Edge lift of a warped strip on a table: a wrong comparison and its repair

The attempt in Section 2 is wrong. It sets the edge lift of a strip lying on a table equal to the edge lift from a simulation without gravity, and so arrives at a false coating stress. At each "Predict", settle on an answer before reading on.

1. The strip and its natural curvature

A silicon strip of length L and thickness h₁ carries a polymer coating of thickness h₂ on its upper face. It rests on a flat, rigid, horizontal stage that has no friction and can push but cannot pull. The coordinate x runs along the strip from its middle, w(x) is the height of the underside above the stage, and a prime denotes a derivative along the strip. The edge lift H is the value of w at either end.

We treat the strip as a linear elastic beam, symmetric about its middle. The layers are bonded, cross-sections stay plane, the stress in each layer is uniaxial along the length, and w does not vary across the width. Slopes are taken as small, so the curvature is w″. Positive curvature means concave upward, and a positive bending moment M increases the curvature. Forces, moments and stiffnesses are per unit width.

The layers have Young's moduli E₁ and E₂ and constant expansion coefficients α₁ and α₂, with α₂ > α₁. Cooling by ΔT from a flat, stress-free state produces the mismatch strain ε = (α₂ − α₁)ΔT.

Predict: do the ends curl up or down?

They curl up, because the upper layer shrinks more. Let the coating carry a tension N and the silicon the balancing compression. Their mid-planes are a distance d = (h₁ + h₂)/2 apart. With 1/A = 1/(E₁h₁) + 1/(E₂h₂), the mid-plane strain of the coating exceeds that of the silicon by N/A − ε. Plane cross-sections require this difference to be −d w″, so

N = A(ε − d w″).   (1)

The bending moment is the sum of the layers' own moments, (E₁h₁³ + E₂h₂³)w″/12, and the couple −Nd. Inserting (1) gives

M = D(w″ − k₀),   (2)

D = (E₁h₁³ + E₂h₂³)/12 + Ad²,   k₀ = Adε/D.

Here D is the bending stiffness and k₀ is the natural curvature, the curvature where M = 0. Where the strip is flat, (1) gives the coating stress

σ = Aε/h₂ = Dk₀/(d h₂).   (3)

Take L = 300 mm, h₁ = 100 μm and h₂ = 5 μm, with the length along a cube axis of the silicon. The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give

E₁ = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 130 GPa.

The compiled value α₁ = 2.6 ppm/K (Kaye and Laby) is held constant over the cooling interval. The assumed parameters are E₂ = 3 GPa, α₂ = 50 ppm/K, ΔT = 100 K and the densities ρ₁ = 2300 kg/m³ and ρ₂ = 1400 kg/m³. All results below belong to this model strip. With g = 9.81 m/s², its weight per unit area is q = g(ρ₁h₁ + ρ₂h₂), and

D = 0.0109 N m,   q = 2.32 Pa,
k₀ = 0.343 m⁻¹,   σ = 14.2 MPa.

The table readings used below are made up. They are generated for this same strip from the mended solution of Section 5, so the true curvature and stress are known to be those just given.

2. The wrong attempt

The aim is to check the coating stress against a table reading.

Line 1. A simulation without gravity has M = 0 everywhere. By (2), w = k₀x²/2, and the simulated edge lift is H₀ = k₀L²/8 = 3.86 mm.

Line 2. On the table, the ends stand H = 0.275 mm above the stage.

Line 3. Both numbers are the edge lift of the same strip, so the reading must obey H = kₐL²/8, where kₐ is the natural curvature that the strip really has.

Line 4. Hence kₐ = 8H/L² = 0.0244 m⁻¹.

Line 5. By (3), the coating stress is 1.01 MPa instead of 14.2 MPa. The coating has lost 92.9% of its expected stress, and the mismatch strain in the simulation should be reduced in proportion. (Wrong.)

After that adjustment the simulation reproduces the reading. The agreement tests nothing, since one parameter has been fitted to one number.

Predict: what further measurement would test the adjusted model without changing the coating?

3. The symptom

Cut the strip shorter. The length does not appear in the expression for k₀, so every piece has the same natural curvature. If line 3 were right, the lift would fall as L² and 8H/L² would stay fixed. The model strip gives these values:

Length L (mm) | Table lift H (mm) | Gravity-free lift H₀ (mm) | kₐ = 8H/L² (m⁻¹)
300 | 0.275 | 3.86 | 0.0244
200 | 0.275 | 1.71 | 0.0550
150 | 0.275 | 0.964 | 0.0977
100 | 0.261 | 0.428 | 0.209
30 | 0.0372 | 0.0386 | 0.331

The three longest pieces lift by the same amount. The apparent curvature kₐ grows by a factor of 13.5 from the longest piece to the shortest, although the coating is the same on all of them. No choice of mismatch strain can repair this: changing ε multiplies every H₀ by one common factor and leaves the L² law in place.

Predict: which of the five lines is the first false one?

4. The faulty line

It is line 3. Line 1 is correct for a weightless strip, and line 2 is correct for a strip with weight. Line 3 applies the formula of the first to the reading of the second. That formula needs M = 0 along the whole strip, whereas a lifted part must carry its own weight by a bending moment.

To see the size of the omitted moment, suppose that the strip touched the stage along its middle line, as in line 1. Each half would be a cantilever of weight qL/2 with a lever arm L/4, so the moment at the middle would be −qL²/8. By (2), the curvature there would be

w″(0) = k₀ − qL²/(8D).

The subtracted term is 2.40 m⁻¹, or 7.02 times k₀. The curvature at the middle would be negative, and the strip would pass into the stage on both sides of the contact. The contact assumed in line 1 is therefore impossible for this strip, and the region of contact has to be found as part of the solution.

5. The mended derivation

Let p ≥ 0 be the upward pressure of the stage. Equilibrium of a short element requires

M″ = p − q,   (4)

with w ≥ 0 everywhere and p = 0 wherever w > 0. We seek a solution with a flat middle and two lifted ends, each of unknown length l.

Step 1: the flat middle.

Predict: is the bending moment zero where the strip lies flat?

It is not. Setting w″ = 0 in (2) gives M = −Dk₀. This moment is constant, so (4) gives p = q. The stage carries the local weight, and the moment that holds the middle flat has to come from the overhanging ends.

Step 2: a lifted end.

Let s run from the lift-off line, s = 0, to the free end, s = l. The free end carries neither force nor moment. The part beyond s has weight q(l − s) and lever arm (l − s)/2, so M = −q(l − s)²/2. By (2),

w″ = k₀ − q(l − s)²/(2D).   (5)

The curvature equals k₀ at the tip and decreases inward. At s = 0 the end joins the flat part without a step or a kink, so w = w′ = 0 there. These two conditions fix the integration constants but leave l open.

Predict: what further condition fixes l?

Step 3: the lift-off line.

A jump in M would need a couple concentrated on a line. A stage that cannot pull supplies no such couple, because a non-negative pressure of finite total force has a moment that vanishes as its patch shrinks to a line. Thus M is continuous, and the moment of the overhang equals that of the flat part: ql²/2 = Dk₀. Therefore

l = √(2Dk₀/q).   (6)

Equivalently, w″ = 0 at lift-off.

The energy gives the same length. Use (5) with a trial length λ in place of l, and integrate D[(w″ − k₀)² − k₀²]/2 + qw over the lifted end. The result is the energy of that end relative to lying flat:

U = −Dk₀²λ/2 + qk₀λ³/6 − q²λ⁵/(40D),

dU/dλ = −(D/2)[k₀ − qλ²/(2D)]².

The energy falls as λ grows toward l. For λ > l the curvature at s = 0 is negative and the shape enters the stage. The admissible trial shape of lowest energy thus has λ = l.

Step 4: the lift.

Predict: a weightless end of length l would rise by k₀l²/2. What fraction of that survives?

With (6), equation (5) becomes w″ = k₀(2s/l − s²/l²). Integrating twice from s = 0 gives

w = k₀[s³/(3l) − s⁴/(12l²)].   (7)

This is positive for 0 < s ≤ l, so the end clears the stage. At the tip,

H = k₀l²/4 = Dk₀²/(2q).   (8)

One half survives. Neither l nor H contains L: extra length adds to the flat middle and leaves the ends unchanged. This explains the three equal readings.

Step 5: the force balance and the range.

Predict: the pressure under the flat part supports a weight q(L − 2l). What supports the rest?

The shear M′ jumps from zero to ql at each lift-off line, so the stage exerts an upward line force ql there. The total support is q(L − 2l) + 2ql = qL, and every contact force is a push. Equations (6) to (8) therefore solve the problem for a uniform elastic beam with k₀ > 0 and small slopes, on a rigid stage without friction or adhesion, provided that L > 2l.

For the model strip l = 56.6 mm, so 2l = 113 mm. The condition is met, and a length of 187 mm lies flat.

Step 6: short pieces.

For L ≤ 2l, the middle curvature k₀ − qL²/(8D) found in Section 4 is no longer negative. The strip then rests on its middle line, where the two halves supply each other's moment. Replace l by L/2 in (5) and integrate twice, with w = w′ = 0 at the middle:

H = k₀L²/8 − qL⁴/(128D).   (9)

This gives the last two rows of the table and agrees with (8) at L = 2l.

Steps 4 and 6 together give the table lift H at every length, plotted here on logarithmic axes with the gravity-free lift H₀ for fixed k₀ = 0.343 m⁻¹, D = 0.0109 N m and q = 2.32 Pa. Short pieces follow the L² law assumed in line 3, but at L = 2l = 113 mm the table lift is only half of H₀. Beyond that length it stays at 0.275 mm, while H₀ keeps growing as L².

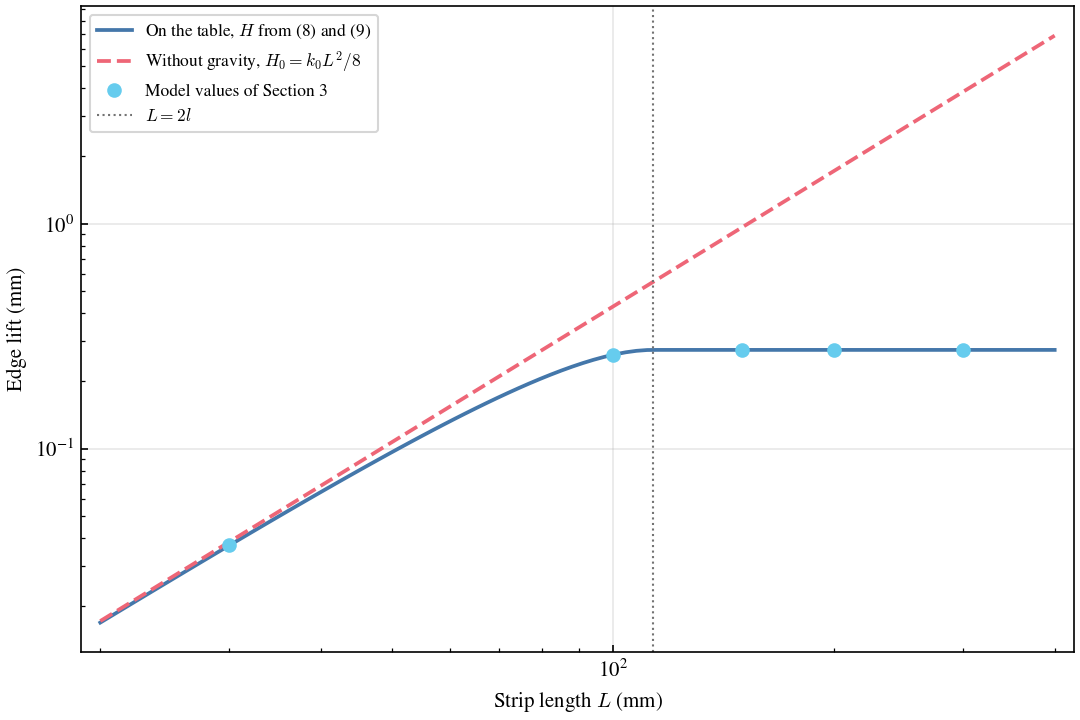

6. The size of the error

Line 4 takes kₐ = 8H/L², while the true curvature is k₀ = 8H₀/L². By (3), the stress is proportional to the curvature inferred. The inferred curvature and stress are thus both too small by the ratio H/H₀, which follows from (8) and (9):

H/H₀ = 2l²/L² for L ≥ 2l,
H/H₀ = 1 − L²/(8l²) for L ≤ 2l.   (10)

At L = 2l the attempt already loses half of the stress. For the 300 mm strip the ratio is 0.0713. The gravity-free lift of 3.86 mm is 14.0 times the table lift of 0.275 mm, and the inferred stress of 1.01 MPa is too small by that same factor. The supposed loss of 92.9% is entirely the effect of the strip's weight.

Predict: how should the reading have been converted, given that l is unknown until k₀ is known?

At fixed L, D and q, the lift increases with k₀ and equals qL⁴/(128D) when 2l = L. The reading itself therefore selects the branch. Inverting (8) and (9) gives

k₀ = √(2qH/D) for H ≤ qL⁴/(128D),
k₀ = 8H/L² + qL²/(16D) for H ≥ qL⁴/(128D).   (11)

For the full strip the dividing value is 13.5 mm, above the reading, so the first form applies. It returns k₀ = 0.343 m⁻¹, and (3) returns σ = 14.2 MPa, the values from which the reading was generated.

Predict: how short must a piece be for the gravity-free formula to meet a stated tolerance?

For a relative error of at most δ, with δ ≤ 1/2, the second form of (10) requires L ≤ l√(8δ). A tolerance of 5% limits the model strip to a length of 35.8 mm.

Predict: if the cooling ΔT is doubled, does the table lift double?

The curvature k₀ doubles, and so does H₀. By (6) the lifted length grows by √2, to 80.1 mm, which still leaves a flat middle. By (8) the table lift then quadruples, to 1.10 mm. The factor between simulation and reading falls from 14.0 to 7.02, so a correction factor fitted at one temperature gives a wrong curvature at the other.